Dear colleague,

The rule that p fitted overlay terms inject a variance pσ²/n, and that an orthogonal term pays when its mean-square signature exceeds σ²/n, rests on the errors of different readings being uncorrelated. Here I let the marks of one exposure field share part of their error, and work out what becomes of the rule for a ten-parameter model of a DRAM layer. The threshold rises for the grid terms and falls for the field terms.

Where independence enters

Collect the readings of one wafer in a vector d = s + e. Each mark gives two readings, one per axis, and n counts readings, so it is twice the number of marks. The signature s repeats from wafer to wafer. The noise e is drawn independently for each wafer, with zero mean and a covariance matrix C whose diagonal elements all equal σ².

The p correction terms are the linearly independent columns of an n × p matrix A. The least-squares fit is Hd, where H = A(AᵀA)⁻¹Aᵀ is an orthogonal projector of trace p. We subtract the whole fit from the next wafer and judge the outcome at the same marks. If that wafer has noise e′, what remains is (I − H)s − He + e′, with I the identity matrix. The first two vectors are orthogonal, and e′ has zero mean and is independent of e. The expected mean square per reading is therefore

|(I − H)s|²/n + σ² + V,

where the injected variance is

V = ⟨|He|²⟩/n = tr(HC)/n.   (1)

Angle brackets denote the average over the noise, and tr the trace.

Now take a term orthogonal to all the others, with unit vector u, and define its mean-square signature as S = (uᵀs)²/n. Including it adds uuᵀ to H. This lowers |(I − H)s|²/n by S and raises V by uᵀCu/n, so the term pays when

S > uᵀCu/n.   (2)

Nothing so far has used the off-diagonal elements of C. Independence enters when we set C = σ²I, which turns (1) into V₀ = pσ²/n and the right side of (2) into σ²/n. To drop it, write C = σ²(I + K), where K holds the correlation coefficients and has a zero diagonal. Then

V = V₀ + σ² tr(HK)/n.   (3)

Since H does not depend on the noise, (3) is linear in K: the first correction is the whole correction.

The ten terms with a shared field error

Let (X, Y) be the centre of a field on the wafer and (x, y) the position of a mark relative to that centre. The fitted displacements are

Δx = k₁ + k₂X + k₃Y + k₄x + k₅y,
Δy = k₆ + k₇Y + k₈X + k₉y + k₁₀x.

Of these p = 10 terms, q = 6 are grid terms, constant within a field: the translations, wafer magnifications and wafer rotations. The other four are the field magnifications and field rotations. We measure F fields with the same m marks in each. I take both the set of field centres and the pattern of marks to be mirror-symmetric about both axes. The sums of X, Y, XY, x, y and xy then vanish, and the ten columns are mutually orthogonal.

For the noise, suppose that each field is displaced as a whole by a random shift of variance ρσ² per axis, and that each reading has a further error of its own of variance (1 − ρ)σ², with 0 ≤ ρ < 1. All these shifts and errors are mutually independent. Every reading still has variance σ², but two readings of the same axis in the same field have correlation ρ.

Let P be the projector that replaces each reading by the mean of its field and axis; its rank is 2F. Then

C = σ²[(1 − ρ)I + mρP].

A grid column is unchanged by P. A field column sums to zero in every field, so P annihilates it. Each column is thus an eigenvector of C, with eigenvalue gσ² for a grid term and fσ² for a field term, where

g = 1 + (m − 1)ρ,   f = 1 − ρ.

Condition (2) becomes

S > gσ²/n for a grid term,   S > fσ²/n for a field term.   (4)

Adding the ten contributions gives V = [qg + (p − q)f]σ²/n, or

V = V₀[1 + ρ(mq/p − 1)].   (5)

The correction is governed by ρ multiplied by mq/p − 1, so at fixed ρ its relative size grows with the number of marks per field.

Weighting the fit with C⁻¹ does not remove it. We have CA = AD, with D the diagonal matrix of the eigenvalues just found, and hence AᵀC⁻¹ = D⁻¹Aᵀ. The factor D cancels in the weighted estimator (AᵀC⁻¹A)⁻¹AᵀC⁻¹d, which leaves the ordinary one.

How large it is

The following layout and noise are assumed, and the results belong to this model layer. Take F = 12 fields, centred on the four-by-four array X = ±39 mm, ±117 mm and Y = ±33 mm, ±99 mm with its four corners removed. Each has m = 5 marks, one at the centre and four at x = ±12 mm, y = ±15 mm, so n = 120. Take σ = 1 nm and ρ = 0.3.

The independent-noise rule gives V₀ = 0.0833 nm², or 0.289 nm root mean square. Equation (5) gives V = 0.133 nm², or 0.365 nm. The correction is 60 % of the leading variance, and it would already reach a tenth at ρ = 0.050. The thresholds in (4) are multiplied by g = 2.2 and f = 0.70.

To express these thresholds as coefficients, note that a term acts on one axis and so on half the readings. For the wafer magnification S = k₂²L²/2, where L = 74.7 mm is the root mean square of X over the marks. For the field magnification S = k₄²ℓ²/2, where ℓ = 10.7 mm is that of x. The two terms pay when

|k₂| > (σ/L)√(2g/n),   |k₄| > (σ/ℓ)√(2f/n).

In parts per billion (ppb, nanometres per metre), the first threshold rises from 1.73 to 2.56, and the second falls from 12.0 to 10.1. The independent-noise rule can therefore decide wrongly in both directions. It accepts an assumed true wafer magnification of 2 ppb, whose fitting worsens the overlay, and it rejects an assumed true field magnification of 11 ppb, whose fitting improves it.

Your sampling plan is affected too. With n = 2Fm, equation (5) reads

V = (σ²/2F)[p(1 − ρ)/m + qρ].

Adding marks within the same fields cannot bring V below qρσ²/(2F) = 0.0750 nm². Doubling m gives 0.104 nm², whereas doubling F, for the same number of readings and with the symmetry kept, gives 0.0667 nm². Doubling the fields halves V, which takes it below the bound on adding marks when qρ > p(1 − ρ)/m, that is, when ρ > p/(p + mq). For our layout this requires ρ > 0.25, which the assumed ρ satisfies.

The number of marks per field, m, is varied in the plot of the injected variance, with σ = 1 nm and ρ = 0.3 held fixed. For F = 12 fields the independent-noise value V₀ keeps falling as 1/m, while the true V levels off towards 0.0750 nm². With twice as many fields, V is already below that bound at m = 5.

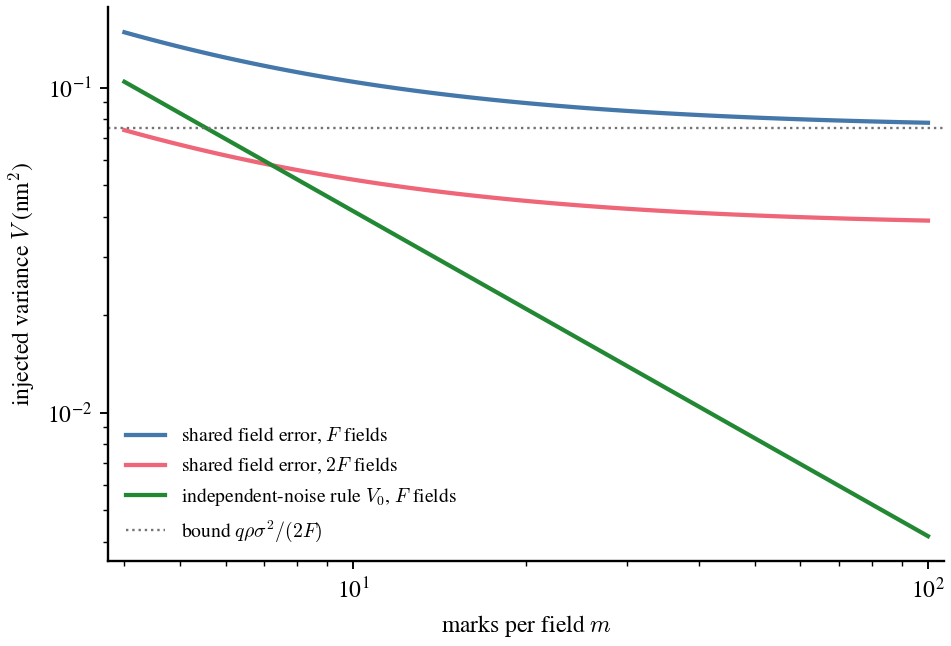

What your residuals can tell you

Suppose that the signature lies within the span of the ten terms, so that the residual of the fit is r = (I − H)e. Then ⟨|r|²⟩ = tr[(I − H)C] = n(σ² − V): whatever noise the fit absorbs is missing from the residual. The pooled variance estimate |r|²/(n − p) has expectation 0.945 nm² here, which is below σ². The true injected variance is 1.69 times the value obtained by putting this in place of σ² in pσ²/n.

The remedy is to split the residual into its field means Pr and the remainder (I − P)r. Because every column of A is an eigenvector of P, the projectors P and H commute. Thus P(I − H) is a projector of rank 2F − q = 18, on whose range C equals gσ². Likewise (I − P)(I − H) is a projector of rank n − 2F − (p − q) = 92, on whose range C equals fσ². It follows that

B = |Pr|²/(2F − q),   W = |(I − P)r|²/(n − 2F − p + q)

are unbiased estimates of gσ² and fσ². For Gaussian noise B is proportional to a chi-squared variable with 2F − q degrees of freedom. Its relative standard deviation is then √[2/(2F − q)] = 0.33 for one wafer, and averaging over wafers divides this by the square root of their number. With B and W so averaged, use B/n as the threshold for a grid term, W/n as the threshold for a field term, and [qB + (p − q)W]/n as your estimate of the injected variance.

With best regards